\section{Subthreshold swing of a film with a uniform density of deep states}

A semiconductor film of permittivity $\varepsilon$ occupies $0<x<d$. The gate insulator, of capacitance $C_i$ per area, meets it at $x=0$, and its back surface lies at $x=d$. The following conventions and premises hold throughout.

\begin{itemize}
\item The elementary charge $q$ is positive. The potential $\phi(x)$ is measured from its value at flat band, and $\phi_s=\phi(0)$ is the surface potential. A positive $\phi$ lowers electron energies by $q\phi$.
\item Deep states have a constant density $g_d$ per volume and energy, and interface states at $x=0$ a constant density $D_{it}$ per area and energy. With energies in joules, $q^2g_d$ is a capacitance per volume and $q^2D_{it}$ a capacitance per area.
\item The back surface is isolated: it holds no charge and no field leaves it, so $\phi'(d)=0$.
\item The drain voltage is small compared with $kT/q$, and the gate voltage changes so slowly that all states stay in equilibrium with one Fermi level, constant across the film.
\item The film is neutral at flat band. Free electrons carry the current, but their charge is left out of Poisson's equation. This defines the subthreshold range used here.
\end{itemize}

\subsection*{Problem 1: Charge stored by a constant density of states}

Find the change of charge density when the local potential rises from zero to $\phi$ at temperature $T$.

\paragraph{Solution.} Let $E$ be the energy of a state at flat band, measured from the Fermi level. At potential $\phi$ the state lies at $E-q\phi$, and its occupation is $1/[1+e^{(E-q\phi)/kT}]$. For states between $E=-A$ and $E=B$ the occupied density is
\begin{equation}
n_t(\phi)=g_d\int_{-A}^{B}\frac{dE}{1+e^{(E-q\phi)/kT}}
=g_d\,kT\,\ln\frac{1+e^{(A+q\phi)/kT}}{1+e^{-(B-q\phi)/kT}} .
\end{equation}
Let both band limits lie many $kT$ from the Fermi level, before and after the shift. In the limit $A,B\to\infty$ the numerator gives $A+q\phi$ after multiplication by $kT$, and the denominator gives zero. Subtracting the value at $\phi=0$ leaves
\begin{equation}
n_t(\phi)-n_t(0)=g_d\,q\phi .
\end{equation}
The temperature has dropped out. Each added electron changes the charge by $-q$, whether the state is donor-like or acceptor-like. The film was neutral at flat band, so
\begin{equation}
\rho(x)=-q^2g_d\,\phi(x). \label{eq:rho}
\end{equation}
The same integral, taken over the interface states, gives the change of their charge per area,
\begin{equation}
Q_{it}=-q^2D_{it}\,\phi_s . \label{eq:qit}
\end{equation}

\subsection*{Problem 2: Potential and charge of the finite film}

Solve Poisson's equation for a given $\phi_s$ and find the capacitance per area that the film presents at $x=0$.

\paragraph{Solution.} With \eqref{eq:rho}, Poisson's equation $\varepsilon\phi''=-\rho$ becomes
\begin{equation}
\phi''=\frac{\phi}{\lambda^2},\qquad
\lambda=\sqrt{\frac{\varepsilon}{q^2g_d}} . \label{eq:lambda}
\end{equation}
Its general solution is $a\cosh[(d-x)/\lambda]+b\sinh[(d-x)/\lambda]$. The slope at $x=d$ is $-b/\lambda$, so the isolated back surface requires $b=0$. The value at $x=0$ fixes $a$:
\begin{equation}
\phi(x)=\phi_s\,\frac{\cosh[(d-x)/\lambda]}{\cosh(d/\lambda)} . \label{eq:phi}
\end{equation}
Integrating the charge density over the film gives
\begin{equation}
Q_f=-q^2g_d\int_0^d\phi\,dx=-q^2g_d\,\lambda\,\phi_s\tanh\frac d\lambda .
\end{equation}
Since $q^2g_d\lambda=\varepsilon/\lambda$, the film capacitance $C_f=-dQ_f/d\phi_s$ is
\begin{equation}
C_f=\frac{\varepsilon}{\lambda}\tanh\frac d\lambda . \label{eq:cf}
\end{equation}
Gauss's law gives the same charge from the surface field: $-\varepsilon\phi'(0)=C_f\phi_s=-Q_f$.

\subsection*{Problem 3: Thin and thick films}

Find the two limits of $C_f$ and the first correction to the thin-film limit. Show that each limiting form is an upper bound.

\paragraph{Solution.} Write $z=d/\lambda$. For small $z$, $\tanh z=z-z^3/3+\dots$, hence
\begin{equation}
C_f=q^2g_d\,d\left(1-\frac{d^2}{3\lambda^2}+\dots\right),\qquad d\ll\lambda . \label{eq:thin}
\end{equation}
At leading order the potential is uniform and equal volumes of the film store equal charge. For large $z$, $\tanh z\to1$ and
\begin{equation}
C_f\to\frac{\varepsilon}{\lambda}=\sqrt{\varepsilon q^2g_d},\qquad d\gg\lambda . \label{eq:thick}
\end{equation}
The thickness has dropped out, because the potential in \eqref{eq:phi} then decays over the length $\lambda$ from the interface.

For $z>0$ the derivative of $\tanh z$ is $1-\tanh^2z<1$, so $\tanh z<z$; also $\tanh z<1$. Therefore
\begin{equation}
C_f<q^2g_d\,d\quad\text{and}\quad C_f<\sqrt{\varepsilon q^2g_d} . \label{eq:bounds}
\end{equation}

\subsection*{Problem 4: From surface potential to gate voltage}

Relate the gate voltage $V_G$ to $\phi_s$. Fixed charge and the work-function difference are contained in the flat-band voltage $V_{FB}$.

\paragraph{Solution.} Let $D_i$ be the change, from flat band, of the electric displacement in the insulator, counted positive from gate to film. Just inside the film the displacement is $C_f\phi_s$. Gauss's law across the interface charge gives $C_f\phi_s-D_i=Q_{it}$, and with \eqref{eq:qit}
\begin{equation}
D_i=(C_f+q^2D_{it})\,\phi_s .
\end{equation}
The additional voltage across the insulator is $D_i/C_i$. Adding the surface potential gives
\begin{equation}
V_G-V_{FB}=\phi_s\left[1+\frac{q^2D_{it}+C_f}{C_i}\right]. \label{eq:vg}
\end{equation}
The bracket is independent of $\phi_s$, so it is also the derivative $dV_G/d\phi_s$.

\subsection*{Problem 5: The swing}

The swing is the change of gate voltage per decade of current. Find it for a current proportional to the electron density $n_s$ at the interface, with Boltzmann statistics for the free electrons.

\paragraph{Solution.} Boltzmann statistics gives $n(x)=n_0e^{q\phi(x)/kT}$, where $n_0$ is the density at flat band. Hence $n_s=n_0e^{q\phi_s/kT}$ and
\begin{equation}
\frac{d\log_{10}n_s}{d\phi_s}=\frac{q}{kT\ln10} .
\end{equation}
Dividing $dV_G/d\phi_s$ from \eqref{eq:vg} by this rate and inserting \eqref{eq:cf} yields
\begin{equation}
S=\ln(10)\,\frac{kT}{q}\left[1+\frac{q^2D_{it}+(\varepsilon/\lambda)\tanh(d/\lambda)}{C_i}\right]. \label{eq:S}
\end{equation}
Interface and bulk states enter as parallel capacitances. By \eqref{eq:thin} and \eqref{eq:thick}, the bulk term becomes $q^2g_d d$ in a thin film and $\sqrt{\varepsilon q^2g_d}$ in a thick one.

\subsection*{Problem 6: A channel whose width changes}

With constant mobility, the drift current at small drain voltage is proportional to the sheet density $N=\int_0^dn\,dx$. Find the swing $S_I$ of this current and the conditions under which it approaches $S$.

\paragraph{Solution.} Put $v=q\phi_s/kT$, $s=x/\lambda$, $z=d/\lambda$ and $u(s)=\cosh(z-s)/\cosh z$. Then
\begin{equation}
N=n_0\lambda\int_0^ze^{v\,u(s)}\,ds,\qquad
m\equiv\frac{d\ln N}{dv}=\frac{\int_0^zu\,e^{vu}\,ds}{\int_0^ze^{vu}\,ds} .
\end{equation}
Since $d\log_{10}N/d\phi_s=mq/(kT\ln10)$,
\begin{equation}
S_I=\frac{S}{m} . \label{eq:SI}
\end{equation}
The factor $m$ is a weighted mean of $u$, which falls from $1$ at the interface to $1/\cosh z$ at the back. Consequently
\begin{equation}
S\le S_I\le S\cosh\frac d\lambda .
\end{equation}
As $d/\lambda\to0$ at fixed $v$, the bounds meet and $S_I\to S$.

For large positive $v$ at fixed $d/\lambda$, the integrals are dominated by small $s$, where $u=1-s\tanh z+\dots$. Laplace's method then gives
\begin{equation}
1-m\simeq
\frac{\int_0^\infty s\tanh z\;e^{-vs\tanh z}\,ds}{\int_0^\infty e^{-vs\tanh z}\,ds}
=\frac1v=\frac{kT}{q\phi_s} . \label{eq:laplace}
\end{equation}
Thus $S_I\to S$ in this limit too. At finite $v$ the difference arises because the effective channel thickness $N/n_s$ shrinks as the gate voltage rises. Equation \eqref{eq:S} is the current swing when that thickness is constant.

\subsection*{Problem 7: The density of states from the swing}

Given $S$, $D_{it}$, $C_i$, $d$ and $\varepsilon$, recover $g_d$. Compare the result with the values obtained from the two limiting forms.

\paragraph{Solution.} Equation \eqref{eq:S} first gives the film capacitance,
\begin{equation}
C_f=C_i\left[\frac{qS}{kT\ln10}-1\right]-q^2D_{it} . \label{eq:invert1}
\end{equation}
With $z=d/\lambda$, equations \eqref{eq:cf} and \eqref{eq:lambda} become
\begin{equation}
z\tanh z=\frac{C_fd}{\varepsilon},\qquad g_d=\frac{\varepsilon z^2}{q^2d^2} . \label{eq:invert2}
\end{equation}
For $z>0$ the function $z\tanh z$ has the positive derivative $\tanh z+z/\cosh^2z$. It rises from zero without bound, so each positive $C_f$ gives one positive $z$ and one density.

Using the thin-film form instead gives $g_{\rm thin}=C_f/(q^2d)$, and the thick-film form gives $g_{\rm thick}=C_f^2/(\varepsilon q^2)$. Their ratios to $g_d$ are
\begin{equation}
\frac{g_{\rm thin}}{g_d}=\frac{\tanh z}{z},\qquad
\frac{g_{\rm thick}}{g_d}=\tanh^2z . \label{eq:ratios}
\end{equation}
Both are smaller than one, so both limiting forms underestimate the density.

\subsection*{Problem 8: An amorphous silicon film on silicon nitride}

A model film of the hydrogenated amorphous silicon kind is 200 nm thick and has $g_d=$ 10¹⁷ cm$^{-3}$\,eV$^{-1}$. It lies on a silicon nitride gate insulator at 300 K. The assumed model parameters are a relative permittivity of 12 for the film, a relative permittivity of 7 and a thickness of 300 nm for the insulator, and $D_{it}=$ 10¹¹ cm$^{-2}$\,eV$^{-1}$.

\begin{enumerate}
\item[(a)] Find $\lambda$, the capacitances and $S$, and compare $S$ with its limiting forms.
\item[(b)] Find how $S$ changes with film thickness.
\item[(c)] Find $S_I$ at an assumed surface potential of 0.4 V.
\item[(d)] A second film differs in $g_d$ alone. Its made-up swing reading is 600 mV per decade. Find its density of deep states, taking the channel thickness as constant.
\end{enumerate}

\paragraph{Solution.} (a) Equation \eqref{eq:lambda} gives $\lambda=81.4$ nm, hence $d/\lambda=2.46$ and $\tanh(d/\lambda)=0.985$. The capacitances per area are
\begin{align}
C_i&=20.7\ \mathrm{nF/cm^2},\\
q^2D_{it}&=16.0\ \mathrm{nF/cm^2},\\
C_f&=129\ \mathrm{nF/cm^2}.
\end{align}
The film capacitance exceeds the sum of the other two, so the deep states contribute more than half of the swing. With $\ln(10)kT/q=59.5$ mV, equation \eqref{eq:S} gives
\begin{equation}
S=476\ \text{mV per decade}.
\end{equation}
Replacing $C_f$ by $\sqrt{\varepsilon q^2g_d}$ gives 482 mV per decade, while $q^2g_dd$ gives 1030 mV per decade. Both exceed $S$, as \eqref{eq:bounds} requires, and the thick-film value is the closer one.

(b) Keeping every other parameter and changing $d$ in \eqref{eq:S} gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (nm) & $d/\lambda$ & $C_f$ (nF/cm$^2$) & $S$ (mV per decade)\\
\hline
50 & 0.614 & 71.4 & 311\\
100 & 1.23 & 110 & 422\\
200 & 2.46 & 129 & 476\\
400 & 4.91 & 130 & 482\\
\hline
\end{tabular}
\end{center}

Doubling the thickness from 50 nm to 100 nm raises the swing by 111 mV per decade. Doubling it from 200 nm to 400 nm raises it by 5.45 mV per decade. The added material in the second case lies where the potential has already decayed.

The swing $S$ from \eqref{eq:S} is plotted against film thickness on logarithmic axes, together with its thin-film and thick-film forms, for $g_d=$ 10¹⁷ cm$^{-3}$\,eV$^{-1}$, $D_{it}=$ 10¹¹ cm$^{-2}$\,eV$^{-1}$, the insulator of part (a) and 300 K. It follows the thin-film form at small $d$ and levels off at the thick-film value at large $d$. The two limiting forms cross at $d=\lambda=81.4$ nm, where the full result lies visibly below both.

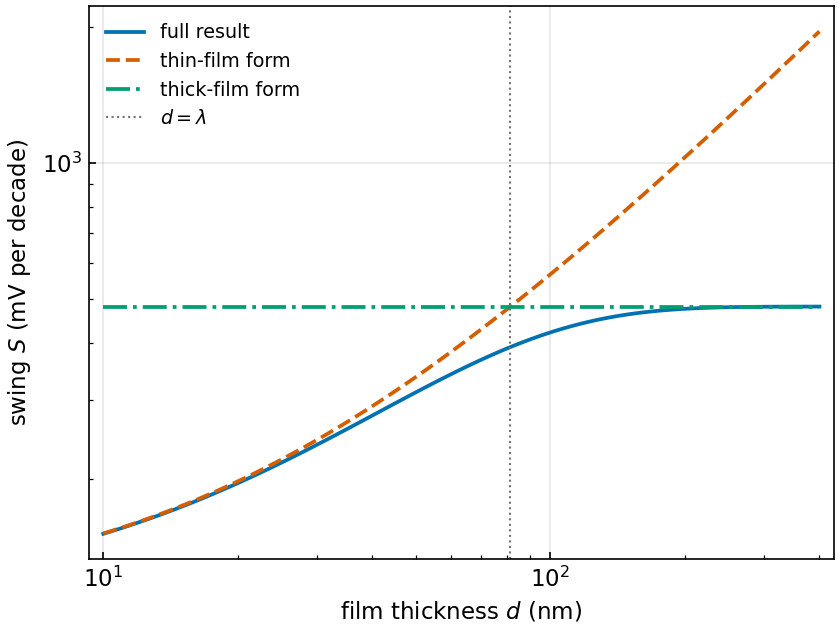

(c) The assumed surface potential corresponds to $v=15.5$ and, by \eqref{eq:vg}, to $V_G-V_{FB}=3.20$ V. Numerical integration of the weighted mean gives $m=0.930$, and \eqref{eq:SI} gives
\begin{equation}
S_I=512\ \text{mV per decade}.
\end{equation}
The leading estimate \eqref{eq:laplace} gives $m\simeq1-1/v=0.935$.

(d) Equation \eqref{eq:invert1} gives $C_f=172$ nF/cm$^2$ for the second film. The root of \eqref{eq:invert2} is $z=3.24$, so its density of deep states is 1.74 × 10¹⁷ cm$^{-3}$\,eV$^{-1}$. By \eqref{eq:ratios}, the thin-film form would return a fraction 0.308 of this density and the thick-film form a fraction 0.994. These densities and swings belong to the model with the stated parameters.